Vernier thermometer with a clad and an athermal ring: how the response changes

Two ring resonators share one silicon chip and one temperature T. Ring 1 is clad so that its resonances move with T; ring 2 is athermal, so that its resonances stay put. The drop port of ring 1 feeds ring 2, and the temperature is read from the envelope of the transmitted lines. The question of this page is which way, and by how much, the reading responds when one parameter is changed.

1. Premises and conventions

We work in optical frequency ν, and a positive shift is towards higher frequency. Each ring i = 1, 2 carries one mode, is lossless and has two equal couplers of constant self-coupling amplitude r. No light returns from ring 2 to ring 1. The cascade then transmits D₁D₂, where each factor is the Airy function

Dᵢ = 1/[1 + K sin²(φᵢ/2)],  K = 4r²/(1 − r²)².

The round-trip phase is φᵢ = 2πν nᵢLᵢ/c, with effective index nᵢ and circumference Lᵢ. We keep it to first order in ν − ν₀ and ΔT = T − T₀ about a working point (ν₀, T₀), and all results belong to this linear model. Up to a multiple of 2π,

φᵢ = 2π(ν − ν₀ − δᵢ)/Fᵢ,  Fᵢ = c/(NᵢLᵢ),  (1)

where Nᵢ = nᵢ + ν ∂nᵢ/∂ν is the group index. The resonances form a comb of spacing Fᵢ, the free spectral range, with one line at ν₀ + δᵢ.

Let βᵢ = ∂nᵢ/∂T at fixed frequency, and let both circumferences follow the linear expansion coefficient α of the substrate. Holding φᵢ fixed while T changes gives the drift of each comb:

sᵢ = dδᵢ/dT = −ν₀(βᵢ + nᵢα)/Nᵢ.  (2)

The circumference has cancelled. Athermal means s₂ = 0, that is β₂ = −n₂α.

2. The Vernier result

Suppose two lines coincide and F₂ > F₁. In the next pair up, the line of ring 2 lies F₂ − F₁ above that of ring 1. Raising comb 1 by this small amount aligns that pair, so the coincidence has moved up by F₂. The ratio of the two displacements is the signed magnification

M = F₂/(F₂ − F₁),  with M − 1 = F₁/(F₂ − F₁).  (3)

To extend this to any shift, evaluate the transmission at the resonances of ring 1. There φ₁ is a multiple of 2π and D₁ = 1, so the values lie on the curve

E(ν) = 1/[1 + K sin²((φ₁ − φ₂)/2)].

We define E as the envelope. From one line of ring 1 to the next, φ₁ − φ₂ advances by 2π/M. We require |M| > 2, so that this step is smaller than π and no other integer multiple of φ₁ in place of φ₁ gives a more slowly varying curve through the same points.

The peaks of E, which may fall between lines, satisfy φ₁ − φ₂ = 2πk with integer k. Inserting (1),

νₖ = ν₀ + Mδ₁ − (M − 1)δ₂ + kF₁F₂/(F₂ − F₁).  (4)

The envelope period P and the sensitivity S = dνₖ/dT follow:

P = F₁F₂/|F₂ − F₁|,  S = Ms₁ − (M − 1)s₂.  (5)

If ring 1 alone is tuned, the envelope moves F₂/|F₂ − F₁| times as far as comb 1: in the same direction for F₂ > F₁, in the opposite direction for F₂ < F₁.

The envelope repeats once it has moved by P, so the reading is unambiguous over a temperature interval

Θ = P/|S| = 1/|s₁/F₁ − s₂/F₂|.  (6)

For an athermal ring 2 this is F₁/|s₁|, which does not contain F₂.

3. The baseline

The working point is a vacuum wavelength λ₀ = c/ν₀ = 1550 nm at T₀ = 293 K. For silicon we use the compiled value α = 2.6 ppm/K (Kaye and Laby Online, NPL). The ring parameters are assumed, so the results describe a model device:

Ring 1: n₁ = 2.4, N₁ = 4.0, β₁ = 2.0 × 10⁻⁴ K⁻¹, F₁ = 500 GHz.
Ring 2: n₂ = 2.0, N₂ = 3.5, F₂ = 525 GHz.

The circumferences are then 150 µm and 163 µm, and ring 2 is athermal for β₂ = −5.2 × 10⁻⁶ K⁻¹. Comb 1 drifts at s₁ = −9.97 GHz/K. With M = 21.0, the envelope moves at S = −209 GHz/K, or −λ₀²S/c = 1.68 nm/K towards longer wavelength. Its period is P = 10.5 THz, and Θ = 50.1 K.

Each change below starts from this baseline; a prime marks the changed value. A change of circumference also alters the constant part of δᵢ, which by (4) displaces the envelope but leaves S, P and Θ unaffected.

4. Six changes

A. Ring 2 is lengthened until F₂ − F₁ is halved.

Prediction. Comb 1 needs half the shift to align the next pair, while the coincidence jumps by nearly the same distance. The response keeps its sign and nearly doubles.

Calculation. By (3), M − 1 doubles, so M′ = 2M − 1 = 41.0. Then S′ = −409 GHz/K, which is 1.95 times the baseline. The period grows by the same factor to 20.5 THz, and Θ stays at 50.1 K. The added sensitivity costs spectral width and no temperature range.

B. Ring 2 is lengthened until F₂ − F₁ is reversed.

Prediction. Ring 2 now has the finer comb. Warming still lowers comb 1, but this aligns the next pair above the old coincidence instead of the one below. The response reverses, and it is somewhat smaller because each jump F₂ is shorter.

Calculation. At F₂′ = 475 GHz, M − 1 has changed sign, so M′ = 2 − M = -19.0 and S′ = 189 GHz/K. The envelope moves to higher frequency while every line of ring 1 moves to lower frequency. The period is 9.50 THz, and Θ is unchanged.

C. Ring 1 is longer by a fraction ε of 1 %.

Prediction. By (2) the drift s₁ is unchanged. The spacing F₁ falls, which widens the mismatch and lowers M. Since the mismatch is a small difference of large spacings, the error is magnified: d ln M/d ln L₁ = −(M − 1), for a first-order estimate of -20.0 % in |S|.

Calculation. Putting F₁′ = F₁/(1 + ε) into (3) gives M′/M = (1 + ε)/(1 + Mε). Hence M′ = 17.5 and S′ = −175 GHz/K, a change in magnitude of -16.5 %. The interval Θ falls by the factor 1/(1 + ε), to 49.6 K.

D. Ring 2 is compensated for its index but not for expansion (β₂ = 0).

Prediction. Expansion now lowers comb 2 on warming, in the same direction as comb 1. The combs slide past each other more slowly, so |S| falls and Θ rises. By (5) the fractional change of S is −(F₁/F₂)(s₂/s₁), close to minus the ratio of the drifts.

Calculation. Equation (2) gives s₂′ = −ν₀n₂α/N₂ = −0.287 GHz/K, which is 2.88 % of s₁. Then S′ = −204 GHz/K, a change in magnitude of −2.74 %, and Θ′ = 51.6 K. The period is unchanged.

E. Ring 2 drifts as fast as ring 1 (s₂ = s₁), with F₂ kept.

Prediction. The two combs move together, so the same pair stays aligned and the whole spectrum moves rigidly. The magnification is lost.

Calculation. Equation (5) gives S′ = Ms₁ − (M − 1)s₁ = s₁ = −9.97 GHz/K, smaller than the baseline by the factor M. Written as S = s₂ + M(s₁ − s₂), the same equation shows that the factor M acts on the difference of the drifts, while a common drift passes unmagnified.

The envelope peak moves nearly twice as fast as in the baseline when the mismatch is halved (A), changes direction when the mismatch is reversed (B), slows when ring 1 is 1 % longer (C), and barely moves when the two drifts are equal (E). Each line is the shift SΔT of the peak against the warming ΔT, for the baseline (F₁ = 500 GHz, F₂ = 525 GHz, s₂ = 0) or for one change from it. Case D is left out because its slope differs from that of the baseline by only 2.74 %.

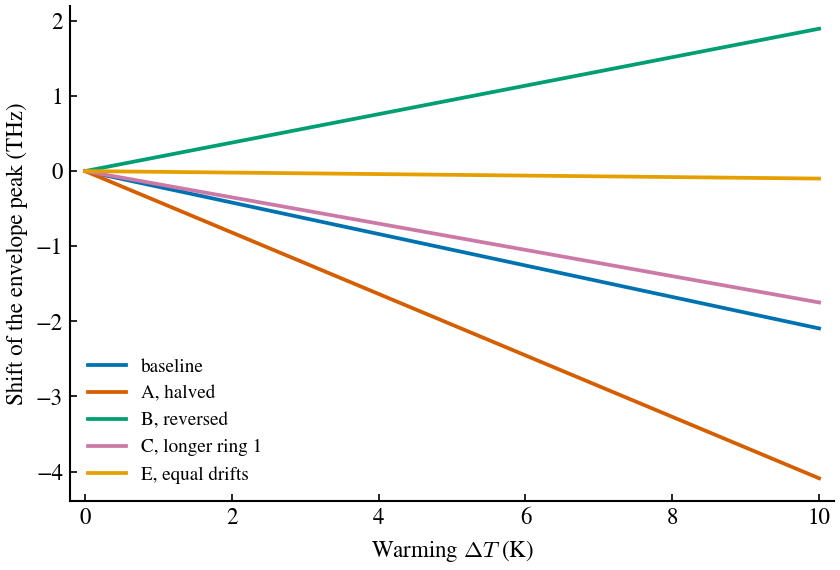

F. The cladding of ring 1 changes at constant temperature.

Let the change raise n₁ by an assumed Δn = 1.0 × 10⁻⁴, with N₁ held fixed.

Prediction. A higher index lengthens the optical path, as warming does. The envelope moves to lower frequency, and the thermometer reads too high. Signal and disturbance both act through δ₁, so the false temperature cannot depend on M.

Calculation. Holding φ₁ fixed gives Δδ₁ = −ν₀Δn/N₁ = −4.84 GHz, and the envelope moves by MΔδ₁ = −102 GHz. Dividing by S gives a reading error of

Δn/(β₁ + n₁α) = 0.485 K.

With the halved mismatch of case A the envelope moves by −198 GHz, and the error is again 0.485 K. A larger |M| thus reduces the temperature error caused by a given error in locating the envelope peak, and leaves the error caused by an index change in ring 1 as it was.